# Golden-rule predissociation width

A vibrational level of a bound electronic state decays into fragments if it lies above the dissociation threshold of a second electronic state and is coupled to that state. This decay is predissociation. It gives the level a finite lifetime, a Lorentzian line shape and a shifted position, and all three follow from the matrix element between the level and the continuum.

## Premises and conventions

A diatomic molecule has internuclear distance $R$ and reduced mass $\mu$. We use two orthonormal diabatic electronic states, 1 and 2, which means that the nuclear kinetic energy does not couple them. The Hamiltonian acting on the two radial wavefunctions is

$$
H=\begin{pmatrix}H_1 & H_e(R)\\ H_e(R) & H_2\end{pmatrix},\qquad H_i=-\frac{\hbar^2}{2\mu}\frac{d^2}{dR^2}+V_i(R). \tag{1}
$$

The derivation uses five premises.

1. **Two channels.** The motion is governed by (1), with a real electronic coupling $H_e(R)$. Rotation, collisions and the emission of light are left out.
2. **One level and one continuum.** Of the eigenstates of $H_1$ we keep a single bound level, with energy $E_v$ and real normalised wavefunction $\psi_v$. The potential $V_2$ is repulsive, has no bound states, and falls to a threshold $E_0<E_v$ faster than $1/R$. Thus $H_2$ has one real eigenfunction $\chi_E$ for each $E>E_0$.
3. **Preparation.** At $t=0$ the molecule is in the bound level.
4. **Flat continuum.** The width and shift functions are constant across the line, in the sense specified in Step 5.
5. **Slowly varying coupling.** The function $H_e(R)$ is represented by its value and slope at the curve crossing, in the sense specified in Step 7. This premise enters in the factorised form of the width.

The full states are written $|1,v\rangle$ and $|2,E\rangle$. They are orthogonal because their electronic factors are. Brackets without an electronic label denote radial integrals:

$$
M(E)=\langle v|H_e|E\rangle=\int\psi_v H_e\,\chi_E\,dR,\qquad S(E)=\langle v|E\rangle=\int\psi_v\,\chi_E\,dR. \tag{2}
$$

The width $\Gamma$ is an energy and is the full width at half maximum (FWHM). The lifetime $\tau$ is the time in which the population falls by a factor $e$. An energy quoted in cm⁻¹ has been divided by $hc$.

## Step 1. Normalise the continuum

We choose energy normalisation,

$$
\int\chi_E\,\chi_{E'}\,dR=\delta(E-E'), \tag{3}
$$

so that a sum over continuum states is an integral $\int dE$ with no further density-of-states factor.

At large $R$ the potential is constant, so $\chi_E\to A\sin(kR+\varphi)$ with $E-E_0=\hbar^2k^2/2\mu$. Eigenfunctions of different energy are orthogonal, and the delta function in (3) comes from the infinite asymptotic region. There the product of two sines contains the term $\tfrac12\cos[(k-k')R+\varphi-\varphi']$, whose integral over a half-line has the singular part $\tfrac{\pi}{2}\delta(k-k')$.

Changing variable gives $\delta(k-k')=(dE/dk)\,\delta(E-E')=(\hbar^2k/\mu)\,\delta(E-E')$. Condition (3) therefore requires

$$
A^2=\frac{2\mu}{\pi\hbar^2k}. \tag{4}
$$

With this amplitude $S^2$ has the dimension of inverse energy and $M^2$ has the dimension of energy.

## Step 2. Eliminate the continuum amplitudes

By premise 2 the state can be expanded as

$$
|\Psi(t)\rangle=C(t)\,|1,v\rangle+\int_{E_0}^\infty B_E(t)\,|2,E\rangle\,dE .
$$

Insert this in the time-dependent Schrödinger equation and project on $\langle 1,v|$ and $\langle 2,E|$. With (2) and (3) the result is

$$
i\hbar\,\dot C=E_vC+\int_{E_0}^\infty M(E)B_E\,dE,\qquad i\hbar\,\dot B_E=E\,B_E+M(E)\,C. \tag{5}
$$

Premise 3 gives $C(0)=1$ and $B_E(0)=0$.

To turn (5) into algebraic equations, define for complex $z$ with $\operatorname{Im}z>0$ the transform

$$
G(z)=\frac{1}{i\hbar}\int_0^\infty e^{izt/\hbar}\,C(t)\,dt, \tag{6}
$$

and let $G_E(z)$ be the same transform of $B_E$. The integral converges because $|C|\le1$. Integration by parts shows that the transform of $i\hbar\dot C$ is $zG-C(0)$, and that of $i\hbar\dot B_E$ is $zG_E$. Equations (5) become

$$
(z-E_v)\,G=1+\int_{E_0}^\infty M(E)\,G_E\,dE,\qquad (z-E)\,G_E=M(E)\,G .
$$

Since $z$ is not real, we may divide the second equation by $z-E$ and substitute it in the first. This gives

$$
G(z)=\frac{1}{z-E_v-\Sigma(z)},\qquad \Sigma(z)=\int_{E_0}^\infty\frac{M(E')^2}{z-E'}\,dE'. \tag{7}
$$

The function $\Sigma(z)$, called the self-energy, contains the whole effect of the continuum on the level. No expansion in powers of $H_e$ has been made in reaching (7) from (5).

## Step 3. Separate the shift from the width

Put $z=E+i\eta$ with $E>E_0$ and $\eta>0$. The denominator in $\Sigma$ splits as

$$
\frac{1}{E-E'+i\eta}=\frac{E-E'}{(E-E')^2+\eta^2}-i\,\frac{\eta}{(E-E')^2+\eta^2}.
$$

Let $\eta\to0$, with $M^2$ smooth near $E$. The first fraction equals $1/(E-E')$ outside a shrinking interval about $E'=E$ and is odd inside it, so it produces a Cauchy principal value, written $\mathcal P$. The second fraction is a peak of area $\pi$ and shrinking width, so it tends to $\pi\delta(E-E')$. Hence

$$
\Sigma(E+i0)=\Delta(E)-\frac{i}{2}\Gamma(E), \tag{8}
$$

with

$$
\Gamma(E)=2\pi M(E)^2,\qquad \Delta(E)=\mathcal P\!\int_{E_0}^\infty\frac{M(E')^2}{E-E'}\,dE'. \tag{9}
$$

The width function $\Gamma(E)$ depends on the coupling at the single energy $E$, whereas the shift function $\Delta(E)$ collects the coupling at all energies. Continuum states below $E$ contribute positively to $\Delta$, and those above contribute negatively.

## Step 4. Obtain the line shape

Let $\rho(E)\,dE$ be the weight with which $|1,v\rangle$ occurs in the eigenstates of the coupled system between $E$ and $E+dE$. The amplitude $C(t)$ is the overlap of the evolved state with the initial one, so the spectral theorem gives

$$
C(t)=\int\rho(E)\,e^{-iEt/\hbar}\,dE,\qquad \int\rho(E)\,dE=1. \tag{10}
$$

The transform (6) of $e^{-iE't/\hbar}$ is $1/(z-E')$, and therefore $G(z)=\int\rho(E')\,dE'/(z-E')$. This integral has the same form as $\Sigma(z)$. The limit taken in Step 3 then yields $\operatorname{Im}G(E+i0)=-\pi\rho(E)$. Inserting (7) and (8), we find for $E>E_0$

$$
\rho(E)=\frac{1}{2\pi}\,\frac{\Gamma(E)}{[E-E_v-\Delta(E)]^2+\Gamma(E)^2/4}. \tag{11}
$$

To connect $\rho$ with a spectrum, suppose that weak light excites the molecule from a sharp lower level that has a transition moment to $|1,v\rangle$ and none to $|2,E\rangle$. The transition amplitude to each coupled eigenstate is then that moment times the eigenstate's $|1,v\rangle$ component. The line strength per unit energy is the squared moment times $\rho(E)$, so (11) is the line profile.

## Step 5. Reduce the profile to a Lorentzian

Premise 4 requires a window $|E-E_v|\le w$, lying above the threshold, with two properties:

- The half-width $w$ is much larger than both $\Gamma(E_v)$ and $|\Delta(E_v)|$.
- Across the window, $\Gamma(E)$ and $\Delta(E)$ change by much less than $\Gamma(E_v)$.

We then replace the two functions by the constants $\Gamma=\Gamma(E_v)$ and $\Delta=\Delta(E_v)$. Equation (11) becomes

$$
\rho_L(E)=\frac{1}{2\pi}\,\frac{\Gamma}{(E-E_r)^2+\Gamma^2/4},\qquad E_r=E_v+\Delta. \tag{12}
$$

This Lorentzian peaks at $E_r$, so $\Delta$ is the level shift. Its denominator doubles at $E=E_r\pm\Gamma/2$, so $\Gamma$ is the FWHM.

Integrating (12) over the window gives the weight

$$
p=\frac1\pi\left[\arctan\frac{2(w-\Delta)}{\Gamma}+\arctan\frac{2(w+\Delta)}{\Gamma}\right]. \tag{13}
$$

The first property of the window makes $p$ close to 1, and the second makes $\rho$ close to $\rho_L$ inside it. Since $\rho$ has unit total weight, little weight is left outside the window for either function. This justifies using $\rho_L$ on the whole real axis.

## Step 6. Derive the exponential decay

Insert (12) in (10) and factorise the denominator:

$$
C_L(t)=\frac{\Gamma}{2\pi}\int_{-\infty}^{\infty}\frac{e^{-iEt/\hbar}\,dE}{(E-E_r+i\Gamma/2)(E-E_r-i\Gamma/2)} .
$$

For $t>0$ the exponential decreases in the lower half of the complex $E$ plane, so we close the contour there. The contour runs clockwise and encloses the pole $E=E_r-i\Gamma/2$, at which the second factor of the denominator equals $-i\Gamma$. The residue theorem gives the prefactor $(-2\pi i)(\Gamma/2\pi)/(-i\Gamma)=1$, and so

$$
C_L(t)=e^{-iE_rt/\hbar}\,e^{-\Gamma t/2\hbar},\qquad |C_L(t)|^2=e^{-t/\tau},\qquad \tau=\frac{\hbar}{\Gamma}. \tag{14}
$$

The amplitude decays at the rate $\Gamma/2\hbar$ and the population at twice that rate. By (10), the replacement of $\rho$ by $\rho_L$ changes the amplitude by at most $\int|\rho-\rho_L|\,dE$ at any time. The exponential law therefore describes the decay as long as $|C_L|$ is large compared with this bound.

For a width expressed as a wavenumber, $\tilde\Gamma=\Gamma/hc$, equation (14) reads

$$
\tau=\frac{1}{2\pi c\,\tilde\Gamma}. \tag{15}
$$

The lifetime in seconds is thus 5.31 × 10⁻¹² divided by the FWHM in cm⁻¹.

## Step 7. Factor out the electronic coupling

Suppose the potentials cross at one distance $R_x$, with different slopes. Write the coupling as

$$
H_e(R)=H_x+\kappa\,[V_1(R)-V_2(R)]+r(R),
$$

where

$$
H_x=H_e(R_x),\qquad \kappa=\frac{H_e'(R_x)}{V_1'(R_x)-V_2'(R_x)} .
$$

These choices make the remainder $r$ and its first derivative vanish at $R_x$, so $r$ begins at second order in $R-R_x$.

The kinetic energy is the same in both channels, which means $V_1-V_2=H_1-H_2$. Let $H_1$ act to the left on $\psi_v$ and $H_2$ to the right on $\chi_E$. The boundary terms vanish because $\psi_v$ is bound, and we obtain

$$
\langle v|V_1-V_2|E\rangle=(E_v-E)\,S(E).
$$

The coupling matrix element is therefore

$$
M(E)=\left[H_x+\kappa\,(E_v-E)\right]S(E)+\langle v|r|E\rangle. \tag{16}
$$

At $E=E_v$ the term in $\kappa$ vanishes, whatever the slope of $H_e$. Premise 5 consists of dropping $\langle v|r|E\rangle$, which leaves $M(E_v)=H_xS(E_v)$. The electronic factor in the width is thus the coupling at the crossing. The shift involves energies other than $E_v$ and retains the term in $\kappa$.

## Result

Under premises 1 to 4, the level decays exponentially with lifetime $\tau=\hbar/\Gamma$ and has a Lorentzian profile centred at $E_v+\Delta$, where

$$
\boxed{\;\Gamma=2\pi\,\big|\langle v|H_e(R)|E\rangle\big|^2_{E=E_v},\qquad \Delta=\mathcal P\!\int_{E_0}^\infty\frac{|\langle v|H_e(R)|E'\rangle|^2}{E_v-E'}\,dE'\;} \tag{17}
$$

The decay rate $\Gamma/\hbar$ is Fermi's golden rule for an energy-normalised continuum. With premise 5 as well,

$$
\Gamma\approx2\pi H_x^2\,\big|\langle v|E\rangle\big|^2_{E=E_v}. \tag{18}
$$

The squared overlap in (18) is the Franck–Condon density, which has the dimension of inverse energy.

## Illustration: a model of OH A ²Σ⁺, v = 3, coupled to ⁴Σ⁻

### The model

State 1 stands for A ²Σ⁺ and state 2 for ⁴Σ⁻. A spin-free Hamiltonian has no matrix element between a doublet and a quartet, so $H_e$ stands for the spin–orbit coupling between their $\Omega=\tfrac12$ components. We assume a constant $H_e=H_x$, for which $\kappa=0$ and $r=0$.

With $x=R-R_e$ the displacement from the minimum of the bound curve, we assume a Morse potential and an exponential wall:

$$
V_1=D\left(1-e^{-\beta x}\right)^2,\qquad V_2=E_0+D\,e^{-2\beta x}. \tag{19}
$$

The model lets $x$ run over the whole real line, with wavefunctions that vanish as $x\to-\infty$. The four parameters below are assumed round values, so the results belong to the model and are not data for OH.

| Assumed parameter | Value in cm⁻¹ |
|---|---|
| Well depth $D$ | 25000 |
| Harmonic quantum $\hbar\omega=\hbar\beta\sqrt{2D/\mu}$ | 3200 |
| Threshold $E_0$, measured from the minimum of $V_1$ | 5000 |
| Coupling $H_x$ | 20 |

Masses of 15.995 amu and 1.008 amu give $\mu$ = 0.948 amu and $\beta$ = 2.40 Å⁻¹. Setting $V_1=V_2$ gives $e^{-\beta x}=(D-E_0)/2D$. The curves therefore cross at $x$ = 0.382 Å, at the energy $(D+E_0)^2/4D$ = 9000 cm⁻¹.

### Wavefunctions

Define $\varepsilon=\hbar^2\beta^2/2\mu$, $\lambda=\sqrt{D/\varepsilon}=2D/\hbar\omega$ and $u=\lambda e^{-\beta x}$. Since $d/dx=-\beta u\,d/du$,

$$
H_1=\varepsilon\left[-\Big(u\frac{d}{du}\Big)^2+(\lambda-u)^2\right],\qquad H_2=E_0+\varepsilon\left[-\Big(u\frac{d}{du}\Big)^2+u^2\right].
$$

For the bound level, put $E_v=\varepsilon(\lambda^2-s^2)$ and take out a factor $u^se^{-u}$. What remains is the associated Laguerre equation in the variable $2u$. It gives a normalisable state when $s=\lambda-v-\tfrac12>0$:

$$
\psi_v=\sqrt\beta\,N\,(2u)^se^{-u}L_v^{(2s)}(2u),\qquad N^2=\frac{2s\;v!}{\Gamma_{\rm E}(v+2s+1)} .
$$

Here $\Gamma_{\rm E}$ is Euler's gamma function, and the Laguerre polynomial is

$$
L_v^{(2s)}(2u)=\sum_{j=0}^{v}c_j\,(2u)^j,\qquad c_j=\frac{(-1)^j\,\Gamma_{\rm E}(v+2s+1)}{j!\,(v-j)!\,\Gamma_{\rm E}(2s+j+1)} .
$$

For the continuum, put $E=E_0+\varepsilon q^2$, so that $k=\beta q$. The equation $H_2\chi_E=E\chi_E$ is then the modified Bessel equation of order $iq$, and the solution that decays inside the wall is $K_{iq}(u)$. At large $x$, where $u\to0$, it oscillates with amplitude $|\Gamma_{\rm E}(iq)|=\sqrt{\pi/(q\sinh\pi q)}$. Matching this amplitude to (4) gives

$$
\chi_E=\frac1\pi\sqrt{\frac{\beta\sinh\pi q}{\varepsilon}}\;K_{iq}(u).
$$

### Overlap and shift

With $|dx|=du/\beta u$, each term of the overlap is a case of the Mellin integral, valid for $m>0$,

$$
\int_0^\infty(2u)^m e^{-u}K_{iq}(u)\,\frac{du}{u}=\sqrt\pi\,\frac{|\Gamma_{\rm E}(m+iq)|^2}{\Gamma_{\rm E}(m+\tfrac12)} .
$$

Summing the terms with $m=s+j$ gives

$$
S(E)=N\sqrt{\frac{\sinh\pi q}{\pi\varepsilon}}\;\sum_{j=0}^{v}c_j\,\frac{|\Gamma_{\rm E}(s+j+iq)|^2}{\Gamma_{\rm E}(s+j+\tfrac12)}. \tag{20}
$$

The functions $\chi_E$ form a complete set, so (20) obeys the sum rule $\int S^2\,dE=1$.

For the shift, define $f(q)=2q\,\varepsilon S^2$ and let $q_v$ be the value of $q$ at $E_v$. Because $\mathcal P\int_0^\infty dq/(q_v^2-q^2)=0$, we may subtract $f(q_v)$ from the numerator. The shift in (17) becomes

$$
\Delta=\frac{H_x^2}{\varepsilon}\int_0^\infty\frac{f(q)-f(q_v)}{q_v^2-q^2}\,dq, \tag{21}
$$

whose integrand has no singularity and can be integrated numerically.

### Numbers

The parameters give $\varepsilon$ = 102.4 cm⁻¹ and $\lambda$ = 15.625. For $v=3$ we have $s$ = 12.125 and $q_v$ = 6.95. Equations (20), (18), (21) and (14) then yield the following values.

| Quantity | Model value |
|---|---|
| Unperturbed energy $E_v$ | 9945.6 cm⁻¹ |
| Franck–Condon density $S(E_v)^2$ | 8.61 × 10⁻⁵ per cm⁻¹ |
| Width $\Gamma$ | 0.217 cm⁻¹ |
| Shift $\Delta$ | −0.0392 cm⁻¹ |
| Lifetime $\tau$ | 24.5 ps |

The shift is negative, so in the principal-value integral the continuum above the level outweighs the continuum below it.

Compared with the width function $\Gamma(E)$, which is never negative, the shift function $\Delta(E)$ takes both signs; the figure shows the two functions (9) for $v=3$, with $H_x$ = 20 cm⁻¹ and $E_0$ = 5000 cm⁻¹ held fixed. The width function oscillates with the Franck–Condon density, and $E_v$ lies in its first lobe, so most of the coupling is to continuum states above the level. Both functions vary over thousands of cm⁻¹, a scale far larger than the line width of 0.217 cm⁻¹.

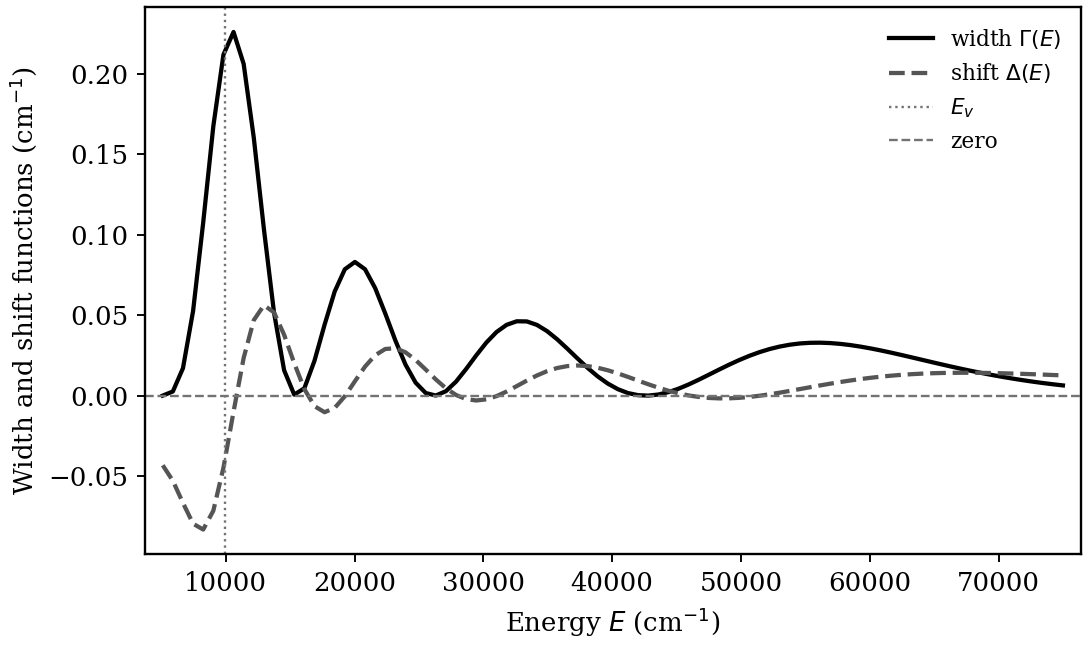

To check premise 4, take a window of half-width $w$ = 5 cm⁻¹. It lies above the threshold, and $w$ is more than ten times both $\Gamma$ and $|\Delta|$. By (13) it holds 98.6 % of the Lorentzian. At its two ends, $\Gamma(E)$ differs from its central value by at most 0.075 % of $\Gamma$, and $\Delta(E)$ differs from its central value by at most 0.099 % of $\Gamma$. The $v=3$ level of the model therefore appears as a Lorentzian line of FWHM 0.217 cm⁻¹ and predissociates with a lifetime of 24.5 ps.